# The binding energy of an electron from the steepest point of its orbital

How much energy does it take to remove the outer electron of C³⁺? No energy level is drawn below, but one position on the distance axis is enough to find it.

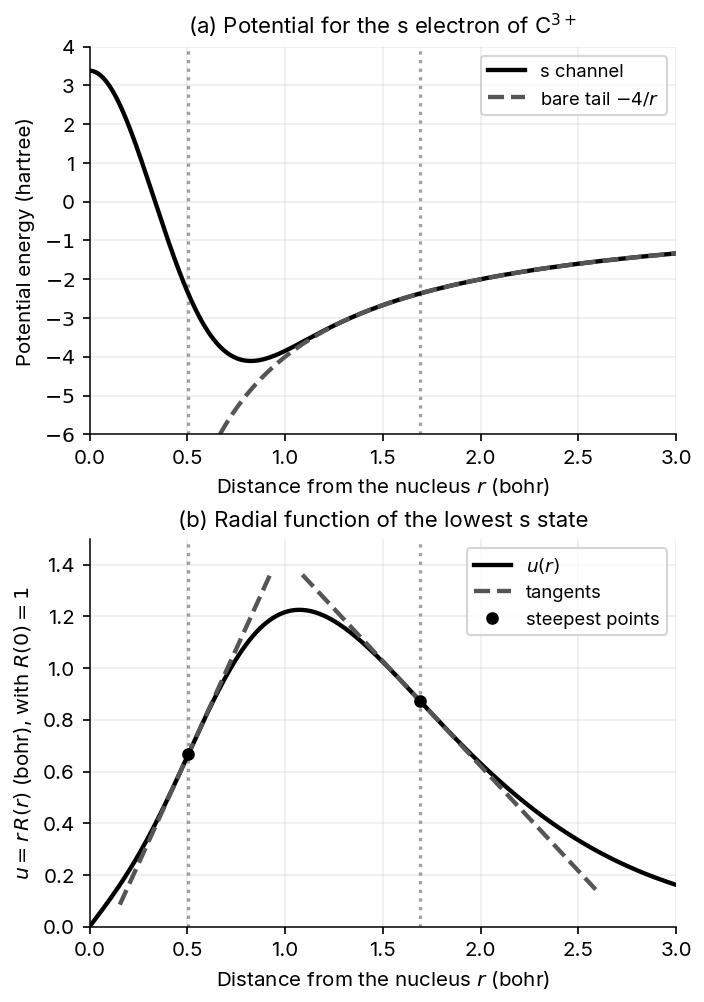

The calculation treats a single s electron outside a C⁴⁺ core. A pseudopotential, the solid curve in panel (a), replaces the nucleus and the two inner electrons. Panel (b) shows $u=rR$, where $R$ is the radial part of the orbital. In atomic units it obeys

$$u''=2\,[V(r)-E]\,u ,$$

with $V$ the potential and $E$ the energy of the state. Where $u$ is steepest, uphill or downhill, $u''=0$. Since $u$ itself isn't zero there, $V=E$. The black dots therefore mark the classical turning points.

**Reading.** The right-hand dot lies at $r=1.69\pm0.02$ bohr. Directly above it, in panel (a), the solid curve has merged with the dashed tail, so $V=-4/r$ can be used:

$$E\approx-\frac{4}{1.69}=-2.37\ \text{hartree}.$$

**Uncertainty.** The tail has slope $4/r^2=4/1.69^2\approx1.4$ hartree/bohr, so

$$\delta E\approx1.4\times0.02\approx0.03\ \text{hartree}.$$

With 27.2 eV per hartree, the binding energy is $64\pm1$ eV. Solving the radial equation numerically for this model gives $E=-2.369$ hartree.

The height of $u$ never entered, so the orbital need not be normalised. Nor did the shape of the potential inside the core: the charge 4 and the position of one inflection were sufficient.

**A second reading.** The left-hand dot must give the same energy. Follow its dotted line up to the solid curve in panel (a) and read the height there. This check is coarser, because the potential is steep: it falls from zero near 0.34 bohr to about $-3.3$ hartree at 0.6 bohr, or roughly 13 hartree/bohr. The same 0.02 bohr now costs about 0.3 hartree. Inside this point $V>E$, and $u$ bends away from the axis. That inner forbidden region belongs to the pseudopotential; the true 2s orbital has a node near the nucleus instead.

**What the dots are worth.** Cover the right-hand dot and its dotted line, and try to locate the steepest point from the curve alone. The tangent hugs $u$ over several tenths of a bohr, because a curve is straightest exactly where its curvature changes sign. If the position were uncertain by 0.2 bohr, the energy would be uncertain by about 0.3 hartree, or 8 eV. The precision of the estimate comes from the marked position, not from the eye's ability to judge a slope.